## Column independence and the artificial roughness of a stochastic etch automaton

### The uncoupled automaton

Represent the floor of an etched cavity by a square lattice of $N=L^2$ columns of cubic cells of edge $a$, with $L\ge 3$. The boundaries are periodic, so the model describes a floor without sidewalls. Let $h_i(m)$ be the number of cells removed from column $i$ after $m$ steps. The depth of the column is $ah_i$, counted positive into the solid, and the initial surface is flat, $h_i(0)=0$. All columns are updated simultaneously,

$$h_i(m+1)=h_i(m)+\eta_i(m), \tag{1}$$

where $\eta_i$ is 1 if a cell is removed and 0 otherwise.

Angle brackets denote an average over the random histories. For a rule that treats all columns alike, the mean and variance of $h_i$ do not depend on $i$. With $u_i=h_i-\langle h_i\rangle$ and $V(m)=\langle u_i(m)^2\rangle$, the mean depth $D$ and the rms roughness $w$ after $n$ steps are defined by

$$D=a\langle h_i(n)\rangle,\qquad w^2=a^2V(n). \tag{2}$$

Taking the variance of Eq. (1) gives

$$V(m+1)=V(m)+\operatorname{Var}\eta_i(m)+2\langle u_i(m)\,\eta_i(m)\rangle . \tag{3}$$

The uncoupled automaton rests on two premises:

1. Given the present surface, each removal is decided by a fresh random number, independent of those of all other columns and steps.
2. The removal probability has an assumed constant value $p$, with $0<p\le 1$, whatever the shape of the surface.

Then $\langle\eta_i\rangle=p$, and since $\eta_i^2=\eta_i$ the variance of one step is $s=p(1-p)$. The last term of Eq. (3) vanishes because $\eta_i$ is independent of $u_i$. Hence $D=anp$ and $V(n)=ns$, and elimination of $n$ gives the uncoupled roughness

$$w_0=\sqrt{aD(1-p)} . \tag{4}$$

This roughness is an artefact of the automaton: at a given depth it is fixed by the cell size and the update probability. It vanishes for deterministic removal, $p=1$. At fixed $D$ and $p$, halving it takes cells four times smaller.

### Where independence enters

Premises 1 and 2 together make the columns independent. The spatial average of $h_i$ then has variance $V/N$, so the expected mean-square deviation of the depth from its spatial average is $w_0^2(1-1/N)$.

In deriving Eq. (4), premise 2 was used three times: for the mean rate, for the variance of one step, and for the last term of Eq. (3). Setting that term to zero means that a column which has fallen behind is no more likely to lose a cell than one which has run ahead. Every fluctuation is then retained, and the variance grows in proportion to $n$. We now keep premise 1, drop premise 2 and let the probability respond to the neighbouring columns.

### A rule with neighbour coupling

Take the change of the probability to be linear in the depths of the column and its four nearest neighbours. Require that the four neighbours count equally and that a uniform shift of the surface change nothing. If each neighbour has the coefficient $\kappa$, the second requirement fixes the coefficient of the column itself at $-4\kappa$, so that

$$p_i=p+\kappa(\Delta h)_i,\qquad (\Delta h)_i=\sum_{j\sim i}(h_j-h_i), \tag{5}$$

where $j\sim i$ runs over the neighbours of $i$. The dimensionless coupling $\kappa\ge0$ is an assumed parameter of the model. A column that protrudes above its neighbours has the smaller depth, hence $(\Delta h)_i>0$, and is etched faster.

The numbers $p_i$ must be probabilities. The last of $n$ steps starts from a surface with $0\le h_i\le n-1$, so $|(\Delta h)_i|\le4(n-1)$ throughout the run. A sufficient condition for $0\le p_i\le1$ in every history is therefore

$$\varepsilon\equiv4\kappa(n-1)\le\min(p,\,1-p). \tag{6}$$

We impose Eq. (6) and take $n\ge2$, which together imply $\varepsilon\le1/2$ and $\kappa\le1/8$. The deterministic case needs no such restriction: at $p=1$ a flat surface stays flat, the coupling term remains zero, and $w=0$ for any $\kappa$.

Two of the three uses of premise 2 survive. All columns have the same mean depth, so $\langle(\Delta h)_i\rangle=0$ and $\langle\eta_i\rangle=p$. Consequently $D=anp$ and $\operatorname{Var}\eta_i=s$, as before.

The third use changes. Averaging $\eta_i$ first at a fixed surface replaces it by $p_i$, and $\Delta h=\Delta u$, so

$$\langle u_i\eta_i\rangle=\kappa\langle u_i(\Delta u)_i\rangle=-4\kappa\,[V(m)-C(m)],$$

where $C(m)=\langle u_iu_j\rangle$ is the covariance of two adjacent columns. Equation (3) becomes

$$V(m+1)=V(m)+s-8\kappa\,[V(m)-C(m)] . \tag{7}$$

The bracket equals $\tfrac12\langle(h_i-h_j)^2\rangle$ and cannot be negative. The coupling thus removes variance at a rate proportional to the mean-square height of the steps between neighbours.

### The first correction

At fixed $n$ the probability of each history is a polynomial in $\kappa$, so $V$ and $C$ can be expanded in powers of $\kappa$. The bracket in Eq. (7) already carries one factor of $\kappa$. To first order it may be evaluated with the uncoupled values $V(m)=sm$ and $C(m)=0$, which gives

$$V(n)=\sum_{m=0}^{n-1}(s-8\kappa sm)+O(\kappa^2)=sn\,[1-4\kappa(n-1)]+O(\kappa^2).$$

With $n=D/(ap)$ the corrected roughness is

$$w^2=aD(1-p)\left[1-4\kappa\left(\frac{D}{ap}-1\right)\right]+O(\kappa^2)=w_0^2\,(1-\varepsilon)+O(\kappa^2), \tag{8}$$

or $w=w_0(1-\varepsilon/2)$ to the same order. The relative correction is set by $\varepsilon$, the coupling multiplied by $4(n-1)$. The number of steps appears because each step adds the same variance $s$, while the amount removed, $8\kappa sm$, grows with the roughness already accumulated.

The variance lost by a column reappears as covariance with its neighbours. For adjacent columns $i$ and $j$, Eq. (1) gives

$$C(m+1)=C(m)+\langle u_i\eta_j\rangle+\langle u_j\eta_i\rangle+\operatorname{Cov}(\eta_i,\eta_j).$$

By premise 1 the last term equals $\kappa^2\langle(\Delta h)_i(\Delta h)_j\rangle$ and is of second order. The sum $(\Delta u)_j$ contains $u_i$ once, so each of the two mixed terms is $\kappa sm$ to first order. Summation over the steps yields

$$C(n)=\kappa sn(n-1)+O(\kappa^2),\qquad \frac{C(n)}{V(n)}=\frac{\varepsilon}{4}+O(\kappa^2). \tag{9}$$

Thus $V+4C=sn$ to first order. At this order the fractional loss of $w^2$ is four times the correlation coefficient of adjacent columns.

### Bounds on the remainder

The terms omitted from Eq. (8) can be bounded by resolving the surface into Fourier modes. Write $\eta_i=p_i+\xi_i$. Equations (1) and (5) then give

$$u_i(m+1)=u_i(m)+\kappa(\Delta u)_i+\xi_i(m).$$

At a fixed surface the $\xi_i$ have zero mean and are mutually independent. They are therefore uncorrelated with the $u_j(m)$ and with one another, and their variance is

$$\sigma_m^2=\langle p_i(1-p_i)\rangle=s-\kappa^2\langle(\Delta h)_i^2\rangle\le s . \tag{10}$$

Let $\mathbf r_j$ be the integer coordinates of column $j$, and define $\hat u_{\mathbf q}=N^{-1/2}\sum_j u_j\,e^{-\mathrm i\mathbf q\cdot\mathbf r_j}$, where each component of $\mathbf q$ takes the $L$ values $0,\,2\pi/L,\dots,2\pi(L-1)/L$. On each mode $\Delta$ acts as multiplication by $-\lambda_{\mathbf q}$, with

$$\lambda_{\mathbf q}=4-2\cos q_x-2\cos q_y .$$

An overbar will denote the average over the $N$ wave vectors. For $L\ge3$ each cosine averages to 0 and its square to $1/2$, so $\overline{\lambda}=4$ and $\overline{\lambda^2}=20$. Since $0\le\lambda_{\mathbf q}\le8$ and $\kappa\le1/8$, we also have $0\le\kappa\lambda_{\mathbf q}\le1$.

The spectrum $S_{\mathbf q}=\langle|\hat u_{\mathbf q}|^2\rangle$ starts from zero and obeys

$$S_{\mathbf q}(m+1)=(1-\kappa\lambda_{\mathbf q})^2S_{\mathbf q}(m)+\sigma_m^2 . \tag{11}$$

Parseval's theorem gives $V=\overline{S}$, $4(V-C)=\overline{\lambda S}$ and $\langle(\Delta h)_i^2\rangle=\overline{\lambda^2S}$. Iterating Eq. (11) with $\sigma_m^2\le s$ gives

$$S_{\mathbf q}(m)\le s\sum_{k=0}^{m-1}(1-\kappa\lambda_{\mathbf q})^{2k}\le sm . \tag{12}$$

For a lower bound on the roughness, use the outer inequality of Eq. (12). It implies $V-C=\overline{\lambda S}/4\le sm$, so by Eq. (7) each step adds at least $s-8\kappa sm$ to the variance. The sum over $m$ is the one that led to Eq. (8), and hence $V(n)\ge sn(1-\varepsilon)$.

For an upper bound, use the first inequality of Eq. (12). On $0\le y\le1$ the third derivative of $(1-y)^{2k}$ is not positive, and Taylor's theorem gives

$$(1-y)^{2k}\le1-2ky+k(2k-1)y^2 .$$

Put $y=\kappa\lambda_{\mathbf q}$, sum over $k$ from 0 to $n-1$, and average over the modes:

$$V(n)\le s\left[n-4\kappa n(n-1)+20\kappa^2\,\frac{n(n-1)(4n-5)}{6}\right].$$

Because $4n-5<4(n-1)$, the last term in the bracket is at most $\tfrac56 n\varepsilon^2$. The two bounds combine into

$$w_-\le w\le w_+,\qquad w_-=w_0\sqrt{1-\varepsilon},\qquad w_+=w_0\sqrt{1-\varepsilon+\tfrac56\varepsilon^2}. \tag{13}$$

The first-order value of $w^2$ is therefore a lower bound, and it falls short by at most $\tfrac56\varepsilon^2w_0^2$. For $0<\varepsilon\le1/2$ the upper bound lies below $w_0$, so every nonzero coupling allowed by Eq. (6) reduces the roughness.

Equation (12) also controls the effect of a finite floor. Measuring depths from their spatial average removes the mode $\mathbf q=0$. This lowers the expected mean square by $a^2S_{\mathbf 0}(n)/N$, which is at most $w_0^2/N$ with or without coupling.

### Size of the correction for a deep cavity

Consider a cavity etched to a mean depth of 400 µm with cells of edge 1 µm. Assume a removal probability $p$ = 0.5, a coupling $\kappa$ = 5 × 10⁻⁵ and a square floor of side 400 µm. The following figures are properties of this model.

The run takes $n$ = 800 steps, and Eq. (4) gives $w_0$ = 14.14 µm. The finite-floor term is at most a fraction 6.3 × 10⁻⁶ of $w_0^2$. The expansion parameter is $\varepsilon$ = 0.160, which satisfies Eq. (6).

The first correction lowers $w^2$ by 16.0 % and brings the roughness to $w_-$ = 12.96 µm. With all higher orders included, Eq. (13) places $w$ between this value and 13.13 µm. The roughness thus lies between 7.2 % and 8.3 % below the uncoupled value. By Eq. (9), the accompanying correlation coefficient of adjacent columns is 0.040 to first order.

The change in the rule that produces this reduction is bounded by Eq. (12):

$$\langle(p_i-p)^2\rangle=\kappa^2\,\overline{\lambda^2S}\le20\,\kappa^2s\,(n-1).$$

At every step the rms change of the removal probability is at most 0.0032, or 0.63 % of $p$. The relative change of the roughness is more than ten times larger, because the bias acts against the deviation of a column over the whole run. To guarantee that $w$ stays within 1 % of $w_0$ at this depth and cell size, the lower bound in Eq. (13) calls for a coupling no larger than 6.2 × 10⁻⁶.

### Refining the cells

At fixed $D$, $p$ and $\kappa$, smaller cells mean more steps and a larger $\varepsilon$. Written as an absolute change, the first correction is

$$-\varepsilon w_0^2=-\frac{4\kappa(1-p)}{p}\,D\,(D-ap). \tag{14}$$

It depends on the cell size through the factor $D-ap=D(1-1/n)$, whereas $w_0^2$ is proportional to $a$. Halving the cells in the example halves $w_0^2$ but moves the magnitude of the correction from 31.96 µm² to 31.98 µm². The table gives the bounds for three cell sizes, all of which satisfy Eq. (6).

| $a$ (µm) | $n$ | $\varepsilon$ | $w_0$ (µm) | $w_-$ (µm) | $w_+$ (µm) |
|---|---|---|---|---|---|
| 2.0 | 400 | 0.080 | 20.00 | 19.19 | 19.24 |
| 1.0 | 800 | 0.160 | 14.14 | 12.96 | 13.13 |
| 0.5 | 1600 | 0.320 | 10.00 | 8.25 | 8.75 |

From the second row to the third, the roughness is multiplied by a factor between 0.628 and 0.675. Both limits lie below the factor $1/\sqrt2$ = 0.707 of the uncoupled automaton, so over this interval the roughness falls faster than $\sqrt a$. For the assumed $p$ and $\kappa$, Eq. (6) holds down to a cell size of 0.32 µm, which is the limit of the range covered by Eq. (13).

How far does the roughness depart from the $\sqrt a$ law as the cells are refined to this limit? The figure shows $w_0$ and the bounds $w_-$ and $w_+$ against the cell size on logarithmic axes, for $D$ = 400 µm, $p$ = 0.5 and $\kappa$ = 5 × 10⁻⁵. For coarse cells the bounds nearly coincide and lie just below the straight line of $w_0$; for finer cells they bend away from it and separate, until at $a$ = 0.32 µm they place $w$ between 0.71 and 0.84 times $w_0$.

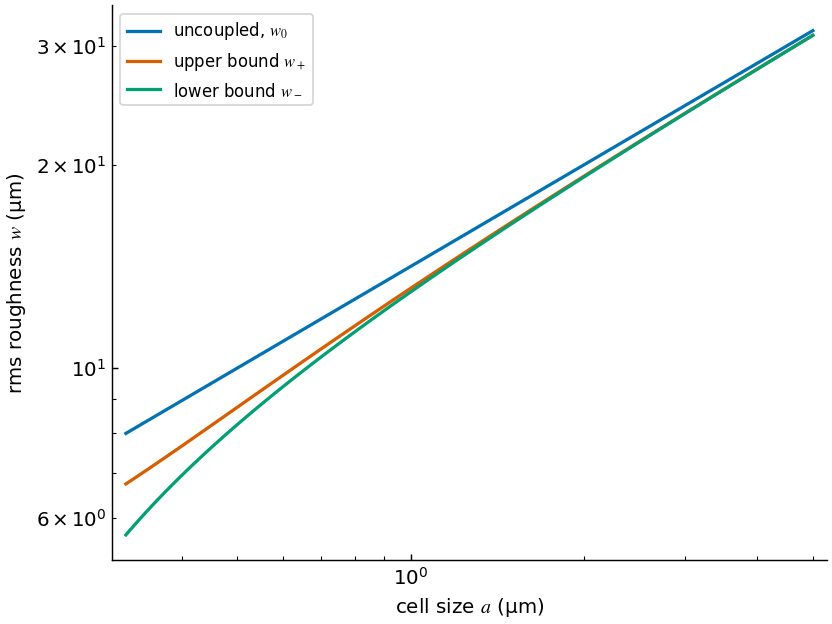

For the original 1 µm cells, Eq. (6) admits couplings up to 1.56 × 10⁻⁴. Since $\varepsilon\le1/2$ throughout that range, Eq. (13) gives $w\ge w_0/\sqrt2$. Any coupling in this range therefore leaves the floor of the 400 µm cavity with an artificial roughness of at least 10 µm.